\section*{Fluoride to oxyfluoride boundary in moist HF}

\subsection*{System and conventions}

The model gas consists of PF$_5$, POF$_3$, HF, H$_2$O and an inert diluent. The reaction is
\begin{equation}
\mathrm{PF_5 + H_2O \rightleftharpoons POF_3 + 2\,HF},\qquad \text{all species gaseous.}
\end{equation}

Subscripts: $F$ for PF$_5$, $O$ for POF$_3$, $W$ for H$_2$O, $H$ for HF, $I$ for the inert gas. Stoichiometric numbers: $\nu_F=\nu_W=-1$, $\nu_O=+1$, $\nu_H=+2$, $\nu_I=0$. Their sum is $\Delta\nu=1$.

In the result and its consequences, the partial pressures $p_i$ are equilibrium values; in Route A they vary with the extent of reaction. The standard pressure is $p^\circ$. $R$ is the gas constant, $k$ the Boltzmann constant, $\ln$ the natural and $\log$ the decimal logarithm.

\textbf{Result.}
\begin{equation}
r\equiv\frac{p_O}{p_F}=K\,\frac{p_W/p^\circ}{(p_H/p^\circ)^2}
=K\,\frac{p_W\,p^\circ}{p_H^2}.
\label{result}
\end{equation}
Setting $r=1$ gives the equal-pressure boundary
\begin{equation}
\log\frac{p_W}{p^\circ}=2\log\frac{p_H}{p^\circ}-\log K .
\label{line}
\end{equation}
With $\log(p_W/p^\circ)$ as ordinate and $\log(p_H/p^\circ)$ as abscissa, this is a line of slope 2. At fixed $p_H$, $r$ grows with $p_W$, so POF$_3$ exceeds PF$_5$ above the line.

\subsection*{Route A: minimum of the Gibbs energy}

Take a closed ideal-gas mixture at fixed temperature $T$ and total pressure $p$. With extent of reaction $\xi$,
\begin{equation}
n_i=n_i^{0}+\nu_i\xi,\qquad n=\sum_i n_i,\qquad p_i=\frac{n_i}{n}\,p .
\end{equation}
The Gibbs energy is
\begin{equation}
G(\xi)=\sum_i n_i\left[\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}\right],
\end{equation}
with $\mu_i^\circ$ the molar standard chemical potential.

\textbf{Step 1: slope.} Differentiate, using $dn_i/d\xi=\nu_i$ and $dn/d\xi=\Delta\nu$:
\begin{equation}
\frac{dG}{d\xi}=\sum_i\nu_i\left[\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}\right]
+RT\sum_i n_i\left(\frac{\nu_i}{n_i}-\frac{\Delta\nu}{n}\right).
\end{equation}
The last sum is $\Delta\nu-\Delta\nu=0$. Hence
\begin{equation}
\frac{dG}{d\xi}=\Delta G^\circ+RT\ln\frac{(p_O/p^\circ)(p_H/p^\circ)^2}{(p_F/p^\circ)(p_W/p^\circ)},
\qquad \Delta G^\circ=\sum_i\nu_i\mu_i^\circ .
\label{slopeG}
\end{equation}

\textbf{Step 2: a single interior minimum.} A second differentiation gives
\begin{equation}
\frac{d^2G}{d\xi^2}=RT\left[\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{n}\right].
\end{equation}
By the Cauchy--Schwarz inequality,
\begin{equation}
(\Delta\nu)^2=\left(\sum_i\frac{\nu_i}{\sqrt{n_i}}\sqrt{n_i}\right)^2
\le n\sum_i\frac{\nu_i^2}{n_i}.
\end{equation}
Equality needs the same $\nu_i/n_i$ for every species. The $\nu_i$ differ in sign, so the inequality is strict and $G$ is strictly convex.

At the lower end of the allowed range of $\xi$ a product runs out and $dG/d\xi\to-\infty$. At the upper end a reactant runs out and $dG/d\xi\to+\infty$. The minimum is therefore interior, with $dG/d\xi=0$.

\textbf{Step 3: ratio.} Define
\begin{equation}
K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\label{KA}
\end{equation}
Zero slope in (\ref{slopeG}) then reads
\begin{equation}
\frac{p_O}{p_F}\,\frac{(p_H/p^\circ)^2}{p_W/p^\circ}=K .
\end{equation}
Solving for $p_O/p_F$ gives (\ref{result}).

\subsection*{Route B: counting molecules between reservoirs}

Take a volume $V$ at temperature $T$ holding $N$ phosphorus molecules, each either PF$_5$ or POF$_3$. Walls pass HF and H$_2$O to reservoirs with absolute activities $\lambda_H$ and $\lambda_W$, where $\lambda_i=e^{\mu_i/kT}$ and $\mu_i$ is now per molecule. Let $q_i$ be the one-molecule partition function in $V$, with one common energy zero, the separated atoms at rest.

\textbf{Step 1: atom balance.} Consider a state with $k_O$ POF$_3$, $N-k_O$ PF$_5$, $a$ HF and $b$ H$_2$O. Starting from $N$ PF$_5$ alone, it takes $b+k_O$ H$_2$O and $a-2k_O$ HF from the reservoirs. A negative number means delivery to the reservoir. The atoms balance:
\begin{align}
\text{O:}&\quad b+k_O,\\
\text{H:}&\quad 2(b+k_O)+(a-2k_O)=2b+a,\\
\text{F:}&\quad 5N+a-2k_O=5(N-k_O)+3k_O+a .
\end{align}

\textbf{Step 2: weight.} For independent molecules with Boltzmann counting, the weight of the state is
\begin{equation}
w=\frac{q_F^{N-k_O}}{(N-k_O)!}\,\frac{q_O^{k_O}}{k_O!}\,
\frac{q_H^{a}}{a!}\,\frac{q_W^{b}}{b!}\,
\lambda_H^{a-2k_O}\lambda_W^{b+k_O}.
\end{equation}
It factorises:
\begin{equation}
w=\frac{(\lambda_Hq_H)^a}{a!}\;\frac{(\lambda_Wq_W)^b}{b!}\;
\frac{q_F^{N-k_O}(q_Oy)^{k_O}}{(N-k_O)!\,k_O!},
\qquad y=\frac{\lambda_W}{\lambda_H^2}.
\end{equation}

\textbf{Step 3: means.} The first two factors are Poisson weights, so
\begin{equation}
\langle a\rangle=\lambda_Hq_H,\qquad \langle b\rangle=\lambda_Wq_W .
\end{equation}
The third sums to $(q_F+q_Oy)^N/N!$. Applying $y\,\partial/\partial y$ to its logarithm gives
\begin{equation}
\langle k_O\rangle=\frac{N q_O y}{q_F+q_O y},
\qquad
\frac{\langle k_O\rangle}{N-\langle k_O\rangle}=\frac{q_O}{q_F}\,\frac{\lambda_W}{\lambda_H^2}.
\label{means}
\end{equation}

\textbf{Step 4: pressures.} Each mean number is $p_iV/kT$. Thus
\begin{equation}
\lambda_H=\frac{p_HV}{kT\,q_H},\qquad \lambda_W=\frac{p_WV}{kT\,q_W}.
\end{equation}
Insert these in (\ref{means}):
\begin{equation}
\frac{p_O}{p_F}=\frac{q_Oq_H^2}{q_Fq_W}\,\frac{kT}{V}\,\frac{p_W}{p_H^2}
=K\,\frac{p_Wp^\circ}{p_H^2},\qquad
K=\frac{q_Oq_H^2}{q_Fq_W}\,\frac{kT}{p^\circ V}.
\label{KB}
\end{equation}
This is (\ref{result}). Each $q_i$ is proportional to $V$, so $V$ cancels in $K$.

\textbf{Same $K$.} For an ideal gas $\mu_i=kT\ln(p_iV/kTq_i)$. At $p_i=p^\circ$ this gives, per molecule,
\begin{equation}
\mu_i^\circ=-kT\ln\frac{q_i\,kT}{p^\circ V}.
\end{equation}
Forming $\exp(-\sum_i\nu_i\mu_i^\circ/kT)$ leaves one net factor $kT/(p^\circ V)$, because $\Delta\nu=1$. The outcome is $K$ of (\ref{KB}), equal to (\ref{KA}) in molar units.

\subsection*{Consequences and a model calculation}

\textbf{Dilution.} Divide both $p_W$ and $p_H$ by $f>1$ at fixed $T$. Equation (\ref{result}) multiplies $r$ by $f$. A fixed ratio $p_W/p_H$ therefore does not fix the side of the boundary.

\textbf{Standard pressure.} By (\ref{KB}), $Kp^\circ$ does not depend on the choice of $p^\circ$. Neither does $r$.

\textbf{Temperature.} Let the standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ be constant. At fixed $p_H$ the boundary water pressure $p_W^*$ obeys
\begin{equation}
p_W^*=\frac{p_H^2}{p^\circ}\exp\left(\frac{\Delta H^\circ}{RT}-\frac{\Delta S^\circ}{R}\right),
\qquad
\frac{d\ln p_W^*}{dT}=-\frac{\Delta H^\circ}{RT^2}.
\end{equation}
For $\Delta H^\circ>0$ the boundary moves to lower water pressure on heating.

\textbf{Numbers.} The model takes assumed values $\Delta H^\circ=+$40 kJ/mol and $\Delta S^\circ=+$140 J/(mol K). With $p^\circ=$ 100000 Pa and $T=$ 400 K, $K=$ 123. The boundary of this model is:

\begin{center}
\begin{tabular}{cc}
$p_H$ (Pa) & $p_W^*$ (Pa)\\
\hline
500 & 0.0204\\
1000 & 0.0814\\
2000 & 0.326
\end{tabular}
\end{center}

Each doubling of $p_H$ raises $p_W^*$ fourfold, as slope 2 requires. At $p_H=$ 1000 Pa and $p_W=$ 2 Pa the model gives $r=$ 24.6. This point lies on the oxyfluoride side. The POF$_3$ share of the two phosphorus gases is $r/(1+r)=$ 0.961.

Setting $r=1$ in (\ref{result}) gives the boundary (\ref{line}), plotted here as $p_W^*$ against $p_H$ at 350, 400 and 450 K, with $\Delta H^\circ$ and $\Delta S^\circ$ fixed at their assumed values. On logarithmic axes the boundaries are parallel lines of slope 2, and heating moves them to lower water pressure. The model point just calculated lies above the line for 400 K, on the oxyfluoride side.

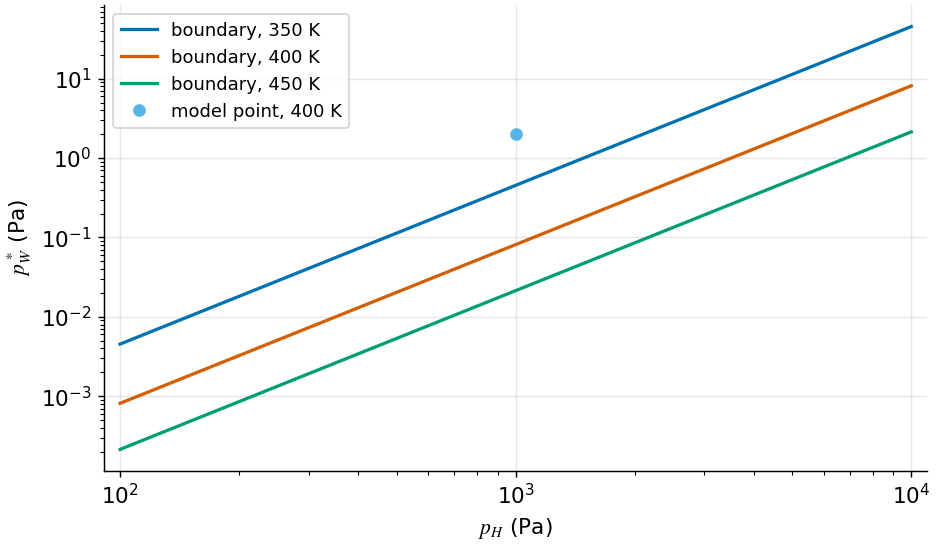

\subsection*{What each route assumes}

\textbf{Both routes.} The gases are ideal, the temperature is uniform, and the reaction has reached equilibrium. The pressures in (\ref{result}) are those after reaction, not those fed in.

\textbf{Route A.}
\begin{itemize}
\item The mixture is closed, at fixed $T$ and $p$.
\item Amounts are treated as continuous, so that $G$ can be differentiated.
\item Each gas has a chemical potential $\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$. No molecular model enters; $K$ comes from standard Gibbs energies.
\end{itemize}

\textbf{Route B.}
\begin{itemize}
\item The volume is fixed, and reservoirs hold $\lambda_H$ and $\lambda_W$ constant.
\item Molecules are independent and obey Boltzmann counting.
\item All $q_i$ share one energy zero; $K$ comes from these partition functions.
\item Pressures are defined through mean numbers. The ratio of means (\ref{means}) then holds for any integer $N\ge1$, without a large-$N$ limit.
\end{itemize}

Constant $\Delta H^\circ$ and $\Delta S^\circ$ enter the temperature formula and the model numbers. Neither derivation of (\ref{result}) uses them.